\section*{Core polarisation and the interband shift of the plasmon}

A bulk plasmon is a zero of the longitudinal dielectric function $\varepsilon(q,\omega)$. Three things set its position here: the conduction electrons, the polarisable ion cores, and transitions into an empty band. The problems below add them one at a time and end with a model contact metal that has an empty d band.

\textbf{Conventions.} SI units are used, and $\varepsilon$ is relative to vacuum. Fields vary as $e^{i\mathbf q\cdot\mathbf r-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$. The conduction electrons have density $n$, the free-electron mass $m$, charge $-e$, two spin states and zero temperature. They fill a sphere of radius $k_F=(3\pi^2n)^{1/3}$, with $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$. The plasma frequency is $\omega_p=\sqrt{ne^2/(\varepsilon_0m)}$. The crystal is treated as homogeneous and isotropic, so one scalar $\varepsilon(q,\omega)$ describes its longitudinal response.

\subsection*{Problem 1. Conduction electrons in a polarisable background}

The cores respond to the total field with a real constant $\varepsilon_b\ge 1$. The conduction electrons respond to the same total field as independent particles, which is the random-phase approximation. Find $\varepsilon(q,\omega)$ at small $q$, up to and including the order $q^2$.

\textbf{Solution.} Let $\phi$ be the total potential. An electron has the potential energy $-e\phi$, and the density response is $\delta n=\chi_0(-e\phi)$. The conduction charge is therefore $-e\,\delta n=e^2\chi_0\phi$. The cores contribute the charge $-\varepsilon_0(\varepsilon_b-1)q^2\phi$. Poisson's equation for the external charge then reads
\begin{equation}
\rho_{\rm ext}=\varepsilon_0q^2\varepsilon\,\phi,\qquad
\varepsilon(q,\omega)=\varepsilon_b-\frac{e^2}{\varepsilon_0q^2}\,\chi_0(q,\omega).
\end{equation}
The independent-particle response is
\begin{equation}
\chi_0=\int\!\frac{2\,d^3k}{(2\pi)^3}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}},
\end{equation}
where $f_{\mathbf k}$ is the occupation and $E_{\mathbf k}=\hbar^2k^2/2m$. In the term with $f_{\mathbf k+\mathbf q}$, replace $\mathbf k$ by $-\mathbf k-\mathbf q$. With $\Delta=E_{\mathbf k+\mathbf q}-E_{\mathbf k}$ this gives
\begin{equation}
\chi_0=n\left\langle\frac{2\Delta}{(\hbar\omega)^2-\Delta^2}\right\rangle
=n\left\langle\frac{2\Delta}{(\hbar\omega)^2}+\frac{2\Delta^3}{(\hbar\omega)^4}+\dots\right\rangle .
\end{equation}
The brackets denote the average over the filled sphere. The series converges for each filled state if
\begin{equation}
\hbar\omega>\hbar v_Fq+\frac{\hbar^2q^2}{2m}.
\end{equation}

Write $\Delta=A+B$ with $A=\hbar^2q^2/2m$ and $B=\hbar^2\mathbf k\cdot\mathbf q/m$. Odd powers of $B$ average to zero. The sphere average $\langle k^2\rangle=3k_F^2/5$, of which one third belongs to the direction of $\mathbf q$, gives $\langle B^2\rangle=\hbar^2v_F^2q^2/5$. Hence
\begin{equation}
\langle\Delta\rangle=A,\qquad
\langle\Delta^3\rangle=A^3+\tfrac35A\,\hbar^2v_F^2q^2 .
\end{equation}
The term $A^3$ is of order $q^6$ and drops out at the order wanted. So does the fifth-power term of the series, whose lowest contribution $5\langle B^4\rangle A$ is also of order $q^6$. The result is
\begin{equation}
\varepsilon(q,\omega)=\varepsilon_b-\frac{\omega_p^2}{\omega^2}
\left(1+\frac35\frac{v_F^2q^2}{\omega^2}\right).
\end{equation}

\subsection*{Problem 2. What the cores do to energy and dispersion}

Find the plasmon frequency to order $q^2$. Define the dispersion coefficient $\alpha$ by $\hbar\omega=\hbar\omega(0)+\alpha\hbar^2q^2/m$, and state how $\hbar\omega(0)$ and $\alpha$ depend on $\varepsilon_b$.

\textbf{Solution.} Set $\varepsilon=0$ and multiply by $\omega^4/\varepsilon_b$. With $\omega_0=\omega_p/\sqrt{\varepsilon_b}$ this is a quadratic equation in $\omega^2$, and its positive root is
\begin{equation}
\omega^2=\frac{\omega_0^2}{2}\left(1+\sqrt{1+\frac{12}{5}\frac{v_F^2q^2}{\omega_0^2}}\right).
\end{equation}
Expanding the root to order $q^2$ gives
\begin{equation}
\omega^2=\frac{\omega_p^2}{\varepsilon_b}+\frac35v_F^2q^2 .
\end{equation}
The background divides the first term and leaves the second unchanged. Taking the square root to the same order,
\begin{equation}
\omega=\omega_0+\frac{3v_F^2q^2}{10\,\omega_0},\qquad
\alpha=\frac{3m v_F^2}{10\,\hbar\omega_0}=\frac35\frac{E_F}{\hbar\omega_0}.
\end{equation}
At fixed $n$, the energy at $q=0$ is thus smaller by the factor $\sqrt{\varepsilon_b}$ than without core polarisation, and $\alpha$ is larger by the same factor. A constant background lowers the line and steepens its dispersion.

\subsection*{Problem 3. Shift and width from a weak extra term}

Add a weak term $\delta\varepsilon=\delta_1+i\delta_2$ with $\delta_2>0$ to the dielectric function at $q=0$. Find the shift and the full width at half maximum of the peak in the loss function $-\operatorname{Im}(1/\varepsilon)$, to first order in $\delta\varepsilon$.

\textbf{Solution.} Let $\bar\omega$ be the zero of $\operatorname{Re}\varepsilon$, and let $g=\partial\operatorname{Re}\varepsilon/\partial\omega>0$ be the slope there. Take $\delta_2$ as constant and $\operatorname{Re}\varepsilon$ as linear across the line. Then
\begin{equation}
-\operatorname{Im}\frac1\varepsilon
=\frac{\delta_2}{g^2(\omega-\bar\omega)^2+\delta_2^2}.
\end{equation}
This Lorentzian peaks at $\bar\omega$ and falls to half its height at $\omega-\bar\omega=\pm\delta_2/g$. Its full width is
\begin{equation}
\Gamma=\frac{2\delta_2}{g}.
\end{equation}
To lowest order the slope is that of $\varepsilon_b-\omega_p^2/\omega^2$ at $\omega_0$:
\begin{equation}
g_0=\frac{2\omega_p^2}{\omega_0^3}=\frac{2\varepsilon_b}{\omega_0}.
\end{equation}
The zero moves by $-\delta_1/g_0$. Therefore
\begin{equation}
\delta\omega=-\frac{\omega_0}{2\varepsilon_b}\operatorname{Re}\delta\varepsilon,\qquad
\Gamma=\frac{\omega_0}{\varepsilon_b}\operatorname{Im}\delta\varepsilon,
\end{equation}
with $\delta\varepsilon$ taken at $\omega_0$. For $\varepsilon_b=1$ these become $-(\omega_p/2)\operatorname{Re}\delta\varepsilon$ and $\omega_p\operatorname{Im}\delta\varepsilon$. A background weakens both effects by the factor $\varepsilon_b^{3/2}$ at given $\omega_p$ and $\delta\varepsilon$, because $\omega_0/\varepsilon_b=\omega_p/\varepsilon_b^{3/2}$.

\subsection*{Problem 4. An extra term that depends on wavevector}

Let the extra term be real and depend on $Q=q^2$ and $\omega$; call it $D(Q,\omega)$. Find $\alpha$ and the condition for a plasmon energy that falls with $q$.

\textbf{Solution.} The plasmon follows the curve
\begin{equation}
\varepsilon_b+D(Q,\omega)-\frac{\omega_p^2}{\omega^2}
-\frac35\frac{v_F^2\omega_p^2Q}{\omega^4}=0 .
\end{equation}
At $Q=0$ it starts at $\bar\omega$, where
\begin{equation}
\bar\varepsilon\equiv\varepsilon_b+D(0,\bar\omega)=\frac{\omega_p^2}{\bar\omega^2}.
\end{equation}
Differentiate along the curve, set $Q=0$, and use $\omega_p^2=\bar\varepsilon\,\bar\omega^2$:
\begin{equation}
\frac{d\omega}{dQ}=\frac1g\left(\frac35\frac{v_F^2\bar\varepsilon}{\bar\omega^2}
-\frac{\partial D}{\partial Q}\right),\qquad
g=\frac{2\bar\varepsilon}{\bar\omega}+\frac{\partial D}{\partial\omega}.
\end{equation}
By its definition, $\alpha=(m/\hbar)\,d\omega/dQ$. Take $g>0$. Two extra terms that agree at $q=0$ give the same $\bar\omega$ and the same $g$. The one that grows faster with $q$ has the smaller $\alpha$. The energy falls with $q$ at small $q$ if
\begin{equation}
\frac{\partial D}{\partial Q}>\frac35\frac{v_F^2\bar\varepsilon}{\bar\omega^2}.
\end{equation}

Two special cases follow. If $D$ is a positive constant, it joins the background, and $\alpha=\tfrac35E_F/(\hbar\bar\omega)$ rises as $\bar\omega$ falls. If $D=bq^2$ with constant $b$, the position at $q=0$ stays at $\omega_0$, and
\begin{equation}
\alpha=\frac35\frac{E_F}{\hbar\omega_0}-\frac{m\omega_0}{2\hbar\varepsilon_b}\,b .
\end{equation}

\subsection*{Problem 5. Transitions into an empty band}

Model the transitions from filled states into an empty d band by one oscillator,
\begin{equation}
\delta\varepsilon(q,\omega)=\frac{s\,\Omega^2(1+\ell^2q^2)}{\Omega^2-\omega^2-i\gamma\omega},
\end{equation}
with positive strength $s$, transition frequency $\Omega$, damping $\gamma$ and a length $\ell$ that sets the growth with $q$. Work to first order in $\gamma$, away from $\omega=\Omega$. Find the direction of the shift, the plasmon below $\Omega$ at $q=0$, and the value of $\ell$ at which $\alpha$ changes sign.

\textbf{Solution.} At $q=0$ and to first order in $\gamma$,
\begin{equation}
\operatorname{Re}\delta\varepsilon=\frac{s\Omega^2}{\Omega^2-\omega^2},\qquad
\operatorname{Im}\delta\varepsilon=\frac{s\Omega^2\gamma\omega}{(\Omega^2-\omega^2)^2}.
\end{equation}
The real part is positive for $\omega<\Omega$ and negative for $\omega>\Omega$. By Problem 3, a weak transition above the plasmon pushes the line down, and one below it pushes the line up. The line is broadened in both cases.

For the position without the weak-coupling expansion, set $y=\omega^2$ and multiply $\operatorname{Re}\varepsilon=0$ by $y(\Omega^2-y)$:
\begin{equation}
\varepsilon_by^2-\beta y+\omega_p^2\Omega^2=0,\qquad
\beta=(\varepsilon_b+s)\Omega^2+\omega_p^2 .
\end{equation}
The left side is positive at $y=0$ and equals $-s\Omega^4$ at $y=\Omega^2$. One root thus lies below $\Omega^2$ and the other above it. The lower one is
\begin{equation}
\bar\omega^2=\frac{\beta-\sqrt{\beta^2-4\varepsilon_b\omega_p^2\Omega^2}}{2\varepsilon_b}.
\end{equation}

For the dispersion, put $D=\operatorname{Re}\delta\varepsilon$ and $\bar D=s\Omega^2/(\Omega^2-\bar\omega^2)$. Then
\begin{equation}
\frac{\partial D}{\partial Q}=\ell^2\bar D,\qquad
\frac{\partial D}{\partial\omega}=\frac{2\bar\omega s\Omega^2}{(\Omega^2-\bar\omega^2)^2}>0 .
\end{equation}
The slope $g$ is positive, as Problem 4 requires. The coefficient $\alpha$ vanishes at
\begin{equation}
\ell_c=\frac{v_F}{\bar\omega}\sqrt{\frac35\frac{\bar\varepsilon}{\bar D}}
\end{equation}
and is negative for $\ell>\ell_c$.

\subsection*{Problem 6. A model contact metal with an empty d band}

A model contact metal has the assumed conduction-electron density 2 × 10²² cm$^{-3}$ and the assumed core constant $\varepsilon_b=$ 1.3. Its empty d band is represented by the oscillator of Problem 5, with the assumed values $s=$ 0.05, $\hbar\Omega=$ 8 eV and $\hbar\gamma=$ 1 eV. For $\ell$ take zero and the assumed values 0.3 nm and 0.6 nm.

(a) Find the plasmon energy at $q=0$ with conduction electrons alone, with the cores, and with the d band. (b) Find the line width. (c) Find $\alpha$ for each $\ell$. (d) What does the line position at $q=0$ reveal if $n$ is known?

\textbf{Solution.} (a) The density gives $E_F=$ 2.69 eV and $\hbar\omega_p=$ 5.25 eV. The cores lower the plasmon to $\hbar\omega_0=$ 4.61 eV. This lies below $\hbar\Omega$, so the d band lowers it further. Problem 3 gives a first-order shift of −0.132 eV, hence a line at 4.47 eV. The root of the quadratic equation gives $\hbar\bar\omega=$ 4.48 eV.

(b) The first-order formula, evaluated at $\omega_0$, gives $\hbar\Gamma=$ 0.0285 eV. Evaluating $2\operatorname{Im}\delta\varepsilon/g$ at the shifted line, with the slope $g$ of Problem 4, gives $\hbar\Gamma=$ 0.0237 eV. The second value is smaller because $\operatorname{Im}\delta\varepsilon$ falls as the line moves away from $\Omega$, and because $g$ is larger than $g_0$.

(c) The sign change lies at $\ell_c=$ 0.480 nm, between the two nonzero lengths. Problems 2 and 4 give these coefficients:

\begin{center}
\begin{tabular}{lcc}
Contributions & $\hbar\omega(0)$ (eV) & $\alpha$ \\
\hline
conduction electrons & 5.25 & 0.307 \\
with cores & 4.61 & 0.350 \\
with cores and d band, $\ell=0$ & 4.48 & 0.351 \\
with cores and d band, $\ell=$ 0.3 nm & 4.48 & 0.214 \\
with cores and d band, $\ell=$ 0.6 nm & 4.48 & −0.197 \\
\end{tabular}
\end{center}

From the first row to the second, the energy falls and $\alpha$ rises by the same factor $\sqrt{\varepsilon_b}$. In the last three rows the energy at $q=0$ is the same, while growth of the interband term with $q$ reduces $\alpha$ and finally makes it negative.

(d) The position fixes the sum
\begin{equation}
\bar\varepsilon=\varepsilon_b+\bar D=\left(\frac{\omega_p}{\bar\omega}\right)^2,
\end{equation}
which is 1.37 in this model. It does not divide the sum between cores and d band. A constant background of this size would put the line at the same energy, but with $\alpha=\tfrac35E_F/(\hbar\bar\omega)=$ 0.360. In this model, a measured $\alpha$ below that value therefore excludes a constant background as the sole cause of the lower line.

The step from the line position at $q=0$ to the dispersion, which separates a constant background from a d band, is illustrated by the plasmon energy to order $q^2$. It is plotted for a constant background of 1.37 and for the model metal with $\ell=$ 0.3 nm and 0.6 nm, with $n=$ 2 × 10²² cm$^{-3}$ throughout and with $\varepsilon_b=$ 1.3, $s=$ 0.05 and $\hbar\Omega=$ 8 eV for the metal. All three curves start at 4.48 eV, but the one for the constant background rises most steeply, the one for the shorter $\ell$ rises more slowly, and the one for the longer $\ell$ falls.

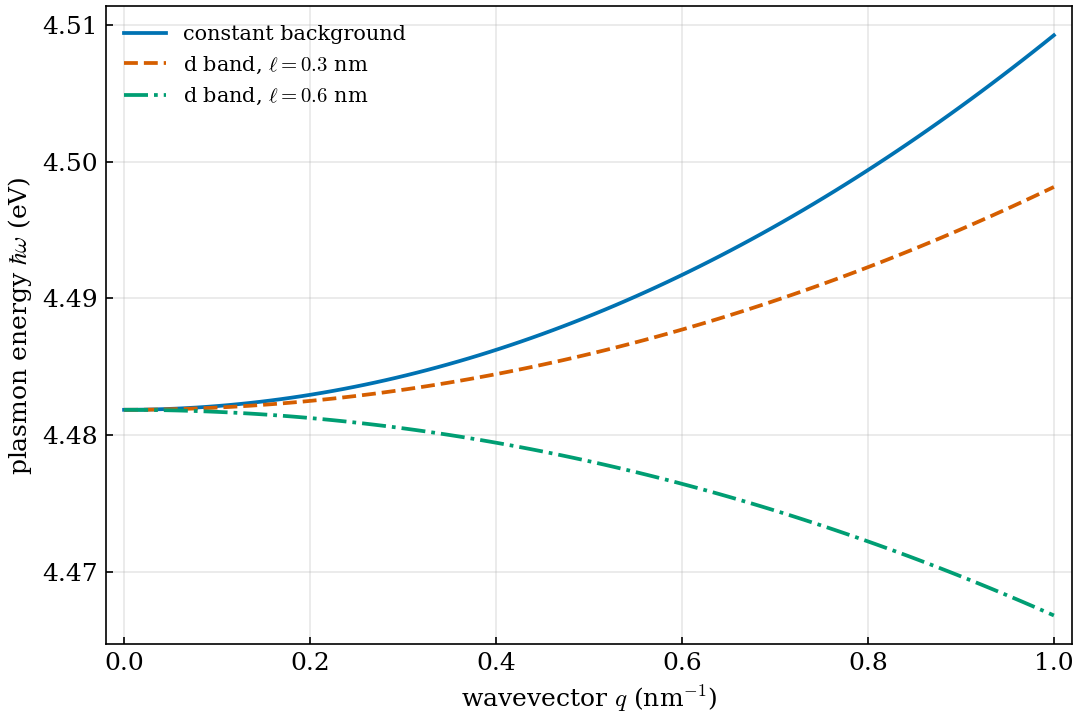

